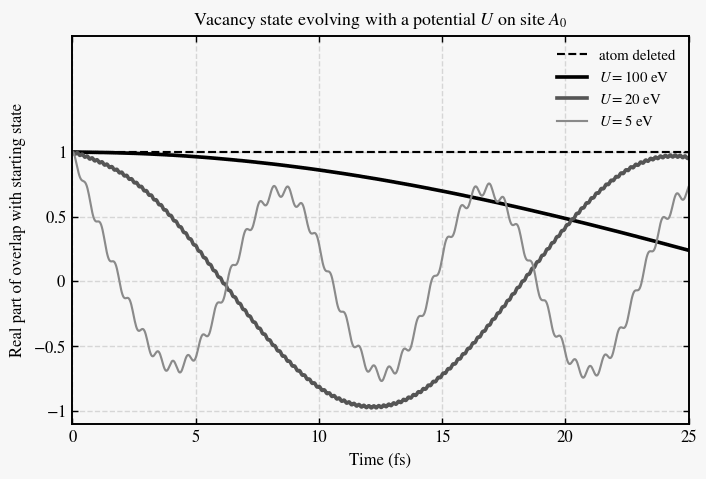

1. **The dashed line stays flat.** The model is a chain of one-orbital atoms with independent electrons and alternating hoppings $t_1=2.85$ eV and $t_2=2.15$ eV. With atom $A_0$ deleted, the starting state is an exact level at zero energy, so its phase stands still.

2. **The dark grey curve turns almost completely upside down, then recovers.** An overlap near $-1$ means the same state with its sign reversed. At $U=20$ eV, the potential that imitates the deletion keeps the state's shape but gives it the wrong energy.

3. **The trough measures that error.** It marks half a period. Double its time and divide the result into $h=4.14$ eV fs: the level is about 0.17 eV from zero.

4. **The black curve turns much more slowly.** The state has no weight on $A_0$, but the bonds to that site remain. Their squared coupling to the state is $t_1^2-t_2^2=3.5$ eV², so second-order repulsion from the raised site pushes the level down by about $3.5/U$ (in eV, with $U$ in eV). Five times the potential gives one fifth of the error.

5. **The thin curve breaks this rule.** Going from 20 to 5 eV should shorten the period fourfold, to about 6 fs. Find its first broad crest: it comes clearly later. The rule would put the level 0.70 eV down, right at the band edge, where second-order theory can't be trusted.

6. **Its broad crests also stay well below 1.** Smooth out the ripples, and their height gives the share of the starting state held by the shifted gap level. The rest lies mostly in band states, whose many frequencies drift out of step. Here the shape is wrong too.

7. **The ripples reveal the price of a large $U$.** On the thin curve they repeat about every 0.6 fs, which corresponds to 7 eV: the state expelled above the bands. On the dark grey curve they are finer and weaker. Raising $U$ shrinks the level error as $1/U$, but drives this frequency up roughly as $U$, so an explicit time-stepper needs ever shorter steps. Deleting the orbital removes both the error and the fast state.